# Gradient-induced leakage of an idle exchange-only singlet: limits and scaling

An exchange-only qubit stores information in the total-spin $S=1/2$ states of three electron spins. With exchange off and spins 1 and 2 in a singlet, unequal Zeeman energies drive the state into $S=3/2$. In a large uniform field the averaged leakage probability is

$$P(t)=\frac13\left[1-\exp\!\left(-\frac{s^2t^2}{2\hbar^2}\right)\right],$$

where $s$ is the standard deviation of the Zeeman energy difference between dots 1 and 2. The sections below derive this law, its limits in time, disorder and uniform field, and numbers for a model of a natural-silicon Si/SiGe triple dot.

## Premises and conventions

The spin operators $\mathbf S_i$ are dimensionless, with components of eigenvalue $\pm1/2$. The Hamiltonian is

$$H=E\sum_{i=1}^{3}S_{iz}+\sum_{i=1}^{3}\mathbf h_i\cdot\mathbf S_i,\qquad E=g\mu_BB>0 .$$

Here $\mathbf h_i$ is the nuclear (Overhauser) field in energy units. It is a classical vector, frozen during one idle period and redrawn between repetitions. The difference $\Delta_z=h_{1z}-h_{2z}$ is Gaussian with zero mean and standard deviation $s$.

The large-field law needs no more than this. For finite $E$ we add that $\mathbf h_1$ and $\mathbf h_2$ are independent and isotropic, with Gaussian components of standard deviation $\sigma=s/\sqrt2$ each.

## From spin rotation to leakage

**Step 1: the leakage operator.** For three spins, $\mathbf S^2=9/4+2\sum_{i<j}\mathbf S_i\cdot\mathbf S_j$. Its value is $15/4$ for $S=3/2$ and $3/4$ for $S=1/2$, so the projector onto $S=3/2$ is

$$\Pi_{3/2}=\frac{\mathbf S^2-3/4}{3}=\frac12+\frac23\sum_{i<j}\mathbf S_i\cdot\mathbf S_j .$$

**Step 2: the correlations.** Each spin rotates independently, $\mathbf S_i(t)=R_i\mathbf S_i$, about $E\hat{\mathbf z}+\mathbf h_i$ by the angle $|E\hat{\mathbf z}+\mathbf h_i|t/\hbar$. In the initial state $\langle S_{1a}S_{2b}\rangle=-\delta_{ab}/4$. Spins 1 and 2 have zero mean and are uncorrelated with spin 3, so the pairs (1,3) and (2,3) contribute nothing. Hence

$$P=\frac12-\frac16\operatorname{Tr}(R_1^{T}R_2)=\frac{1-\cos\theta}{3},$$

where $\theta$ is the angle of the relative rotation $R_1^TR_2$, whose trace is $1+2\cos\theta$. The state and the field of spin 3 drop out at every value of $E$.

**Step 3: the large-field limit.** At fixed $t$ and $\mathbf h_i$, let $E\to\infty$. The rotation axes tilt from $z$ by an angle of order $h_\perp/E$, and the precession energies become $E+h_{iz}$ plus terms of order $h_\perp^2/E$. Both corrections vanish, which leaves $\theta=\Delta_zt/\hbar$ and

$$P=\frac13\left[1-\cos\frac{\Delta_zt}{\hbar}\right].$$

One frozen gradient thus makes the leakage oscillate between 0 and 2/3. The Gaussian average $\langle\cos(\Delta_zt/\hbar)\rangle=\exp[-s^2t^2/(2\hbar^2)]$ turns the oscillation into the monotonic law at the top.

## Dimensional analysis

The quantities $t$, $s$, $E$ and $\hbar$ involve two independent dimensions, energy and time. Two dimensionless groups remain:

$$x=\frac{st}{\hbar},\qquad y=\frac{E}{s},\qquad P=F(x,y).$$

For $y\to\infty$ at fixed $x$, the function reduces to $F=(1-e^{-x^2/2})/3$. Time and disorder then enter through their product alone: halving $s$ doubles the time at which a given leakage is reached.

## Small and large $st/\hbar$

**Small $x$.** Expanding the exponential gives

$$P=\frac{x^2}{6}\left(1-\frac{x^2}{4}+\dots\right).$$

The leading law is quadratic in both $t$ and $s$. It overestimates the leakage, because $1-e^{-a}<a$ for $a>0$.

**Large $x$.** The leakage approaches a plateau:

$$P=\frac13-\frac13e^{-x^2/2}.$$

The plateau value does not depend on $s$; disorder sets how soon it is reached.

**Crossover.** The quadratic law meets the plateau when $x^2/6=1/3$, so

$$x_c=\sqrt2,\qquad t_c=\frac{\sqrt2\,\hbar}{s}.$$

At this time the full law gives $P=(1-1/e)/3=$ 0.211.

The leakage probability $P$ in the large-field limit $y\to\infty$ is plotted against $x=st/\hbar$ on logarithmic axes, together with the quadratic law and the plateau. The full law follows the quadratic line at small $x$, bends away below it around $x_c$, and levels off at 1/3, while the quadratic law keeps rising.

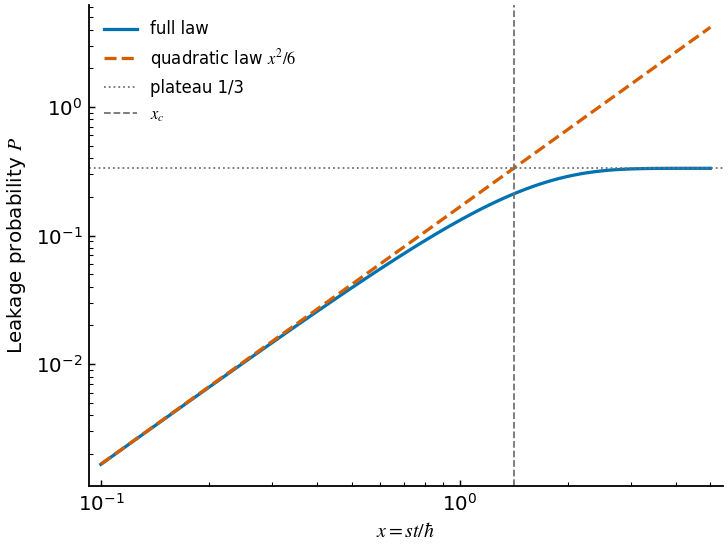

**Idle-time budget.** For an allowed leakage $P_*<1/3$, inverting the law gives

$$t_*=\frac{\hbar}{s}\sqrt{-2\ln(1-3P_*)}\simeq\frac{\hbar}{s}\sqrt{6P_*}\quad(P_*\ll1).$$

In the small-leakage regime, a hundredfold tighter leakage limit costs a factor of ten in idle time.

## What sets $s$: nuclei and dot size

Let each electron cover $N$ lattice sites with equal weight, and let a fraction $p$ of these sites carry unpolarised, independent spin-1/2 nuclei. Each such nucleus has coupling $A/N$. A nuclear spin component has variance 1/4, so one dot has

$$\sigma^2=pN\left(\frac AN\right)^2\frac14=\frac{pA^2}{4N},\qquad s=\sqrt2\,\sigma=A\sqrt{\frac{p}{2N}} .$$

The crossover time therefore scales as

$$t_c=\frac{2\hbar}{A}\sqrt{\frac Np}.$$

A hundredfold reduction of $p$ lengthens $t_c$ tenfold at fixed $N$ and $A$. A fourfold larger $N$ doubles it at fixed $p$ and $A$. For small $x$, the leakage at fixed time scales as $p/N$.

## Small and large uniform field

### Early times at any field

For $x\ll1$, work to first order in $\mathbf h_i$ in the frame rotating at $E/\hbar$. The relative rotation vector is the time integral of $(\mathbf h_1-\mathbf h_2)/\hbar$, with the transverse part rotating at $E/\hbar$. Its longitudinal component is $\Delta_zt/\hbar$. Its transverse length is $2|\Delta_\perp\sin(Et/2\hbar)|/E$, where $\langle\Delta_\perp^2\rangle=2s^2$. With $P\simeq\langle\theta^2\rangle/6$,

$$P\simeq\frac{s^2t^2}{6\hbar^2}+\frac{4s^2}{3E^2}\sin^2\frac{Et}{2\hbar}.$$

- For $t\ll\hbar/E$, the sum is $s^2t^2/(2\hbar^2)$, three times the large-field term, because all three field components act.
- For $t\gg\hbar/E$, the first term grows while the second stays bounded.

The first term equals the maximum of the second at

$$t_\perp=\frac{\sqrt8\,\hbar}{E}.$$

This crossover does not depend on $s$. Beyond it, the transverse term is at most $(t_\perp/t)^2$ times the longitudinal one.

### The plateau at any field

Let $\mathbf n$ be the unit vector along $E\hat{\mathbf z}+\mathbf h_i$. As $t\to\infty$, the oscillating parts of $R_i$ average to zero over the continuous distribution of precession frequencies, which leaves $\langle R_i\rangle=\langle\mathbf n\mathbf n^T\rangle$. Axial symmetry makes this matrix diagonal, with entries $v/2$, $v/2$ and $1-v$, where $v=\langle n_x^2+n_y^2\rangle$. Since the dots are independent,

$$P_\infty=\frac12-\frac16\left[(1-v)^2+\frac{v^2}{2}\right]=\frac49-\frac14\left(v-\frac23\right)^2 .$$

To find $v$, measure the total field in units of $\sigma$, call it $\mathbf b$, and write $1/b^2=\int_0^\infty e^{-\lambda b^2}d\lambda$. The Gaussian averages give

$$v=\int_0^\infty\frac{2}{(1+2\lambda)^{5/2}}\exp\!\left(-\frac{2\lambda y^2}{1+2\lambda}\right)d\lambda=\int_0^1\sqrt u\,e^{-(1-u)y^2}\,du,$$

where the last step sets $u=1/(1+2\lambda)$.

**Large field.** The integrand is concentrated near $u=1$, so $v\simeq1/y^2$ and

$$P_\infty\simeq\frac13+\frac{s^2}{3E^2}.$$

**Small field.** Expanding the exponential gives $v\simeq2/3-4y^2/15$, and

$$P_\infty\simeq\frac49-\frac14\left(\frac{4y^2}{15}\right)^2 .$$

The first correction is of fourth order in $E/s$, because $P_\infty$ is stationary at $v=2/3$.

**Crossover.** The midpoint between the plateaus 4/9 and 1/3 is 7/18, reached at $v=(2-\sqrt2)/3$. Solving the integral for $y$ gives $E=y_*s$ with $y_*=$ 2.11.

### The full curve at zero field

At $E=0$, isotropy gives $\langle R_i\rangle=c\,\mathbb 1$ with $c=(1+2\langle\cos(h_it/\hbar)\rangle)/3$. Averaging over the Maxwell distribution of $h_i=|\mathbf h_i|$,

$$c=\frac13\left[1+(2-x^2)e^{-x^2/4}\right],\qquad P_{E=0}=\frac{1-c^2}{2}.$$

This starts as $x^2/2$ and ends at $4/9$, in agreement with the two preceding results at $E=0$.

## Numbers for the model triple dot

The model takes an assumed coupling $A=$ 0.004 meV, an assumed $N=$ 100000 sites per dot, an assumed nuclear-spin fraction $p=$ 0.05 to represent natural silicon, and an assumed $g=$ 2. The applied field is 0.1 T. A second case uses an assumed depleted fraction $p=$ 0.0005, with all else unchanged. The results belong to this model.

| Quantity | Natural-silicon model | Depleted model |
|---|---|---|
| $s$ (eV) | 2.00 × 10⁻⁹ | 2.00 × 10⁻¹⁰ |
| $t_c$ (ns) | 465 | 4650 |
| $t_*$ for $P_*=$ 0.001 (ns) | 25.5 | 255 |
| Field at plateau crossover (T) | 3.64 × 10⁻⁵ | 3.64 × 10⁻⁶ |

The large-field law then gives these leakage probabilities:

| Idle time (ns) | Natural-silicon model | Its quadratic law | Depleted model |
|---|---|---|---|
| 10 | 1.54 × 10⁻⁴ | 1.54 × 10⁻⁴ | 1.54 × 10⁻⁶ |
| 100 | 0.0150 | 0.0154 | 1.54 × 10⁻⁴ |
| 1000 | 0.330 | 1.54 | 0.0150 |

In the last row the quadratic law exceeds 1, so it no longer represents a probability, whereas the full law stays below 1/3.

The uniform field has $E=$ 1.16 × 10⁻⁵ eV, which places $t_\perp$ at 0.161 ns, below every idle time in the table. At the shortest tabulated time, the transverse term is at most 2.59 × 10⁻⁴ of the longitudinal one. In the natural-silicon model, the plateau lies above 1/3 by $s^2/(3E^2)=$ 9.95 × 10⁻⁹.

For this model the design rule follows from the scales: $E$ is already far on the large-field side, so raising $B$ leaves the limiting law unchanged. The idle time at fixed leakage grows through a smaller $s$, that is, through a smaller $p$ or a larger $N$ at fixed $A$.